# Why a stronger link can close a gap

An electric field presses a hole, the vacancy left by an electron, against the surface of silicon. At rest along the surface, two of its states share one energy. Motion along the surface separates them, at first in proportion to wave number; $\alpha$ is half the gap per unit wave number. In this six-band model, the link between spin and orbital motion, $\Delta$, is varied while all else stays fixed.

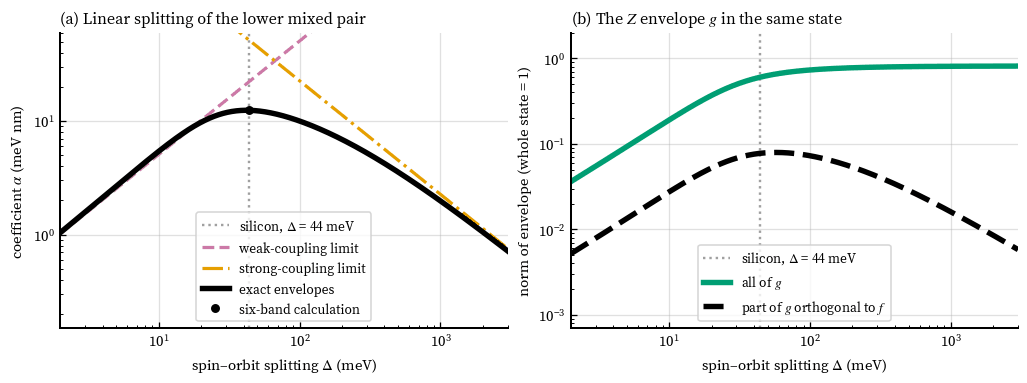

Without the link there is no gap, so the solid black curve starts by climbing. Why does it turn down?

Each state has two parts, $f$ and $g$, built from orbitals lying along the surface and pointing out of it. Each part has its own profile in depth. If the profiles have the same shape, their contributions to $\alpha$ cancel. Only the portion of $g$ that departs from $f$'s shape counts: the dashed curve in (b).

Follow both panels from 300 to 3000 meV. The solid black curve in (a) and the dashed one in (b) each fall about sevenfold. Now check the teal curve: $g$ itself is not running out. What disappears is its difference from $f$. A strong link makes any departure from one fixed mixture costly at every depth, so $g$ must copy $f$, and the proportional gap fades.